# Ten electrons, as easy as two

Coupled cluster with singles and doubles (CCSD) freely adjusts excitations of one or two electrons; higher ones enter only as products of these. For H₂ that is enough to match full CI, the exact answer within a chosen set of orbitals. Many students expect the match to be lost once a molecule has more than two electrons. Hydrogen fluoride (HF) and water, both calculated in a minimal basis with all ten electrons included, put that to the test.

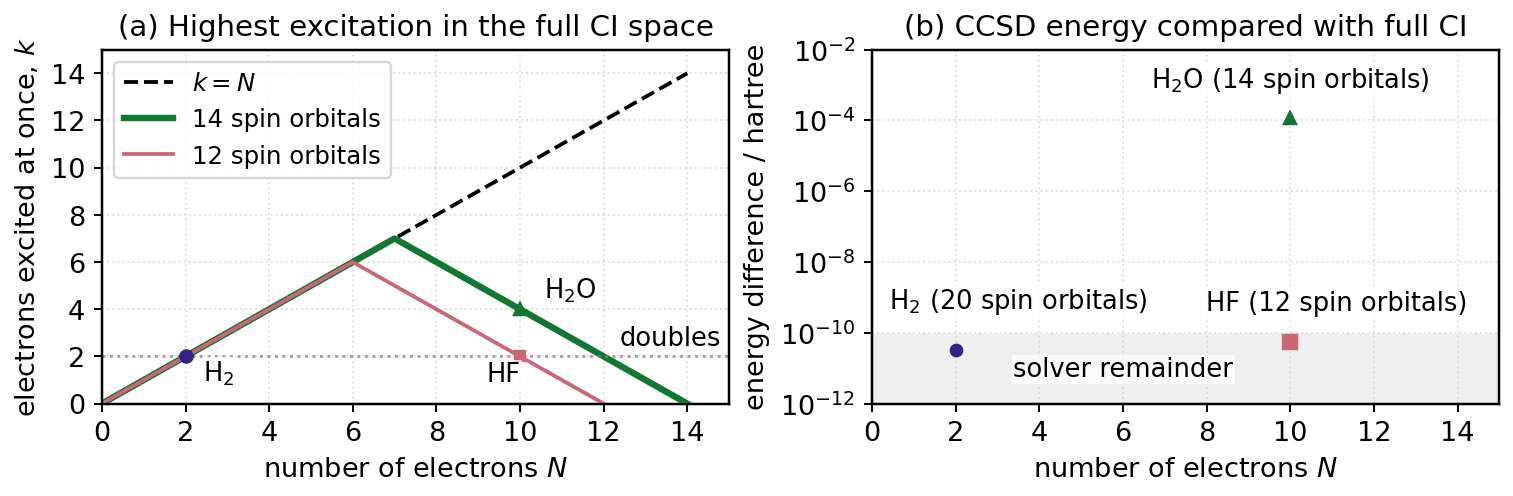

## What carries over from H₂

In panel (b), compare the two markers at $N=10$. Electron count cannot explain their separation. HF lies in the grey band with H₂, where the remaining difference comes from stopping the iterative solver and shrinks with tighter thresholds. Water's difference is real: read its size off the axis.

Panel (a) shows why. An excitation needs an electron to move and an empty place to receive it. With $M$ spin orbitals, the highest excitation is therefore

$$k=\min(N,\,M-N).$$

H₂ runs out of electrons; HF runs out of places, since $12-10=2$. Both land on the dotted line, so singles and doubles cover everything. Water has just two more spin orbitals, but its marker shows which excitations CCSD can no longer adjust freely. Follow the green line down to the dotted line to find how many electrons would restore the match in water's 14 spin orbitals.

## What changes

H₂ keeps its place when the basis grows, because it still has only two electrons. HF does not: each added spin orbital raises its $k$ by one, until at $M=20$ all ten electrons can be excited at once and its marker would reach the dashed line. HF's exactness thus belongs to the small basis, while that of H₂ belongs to the molecule.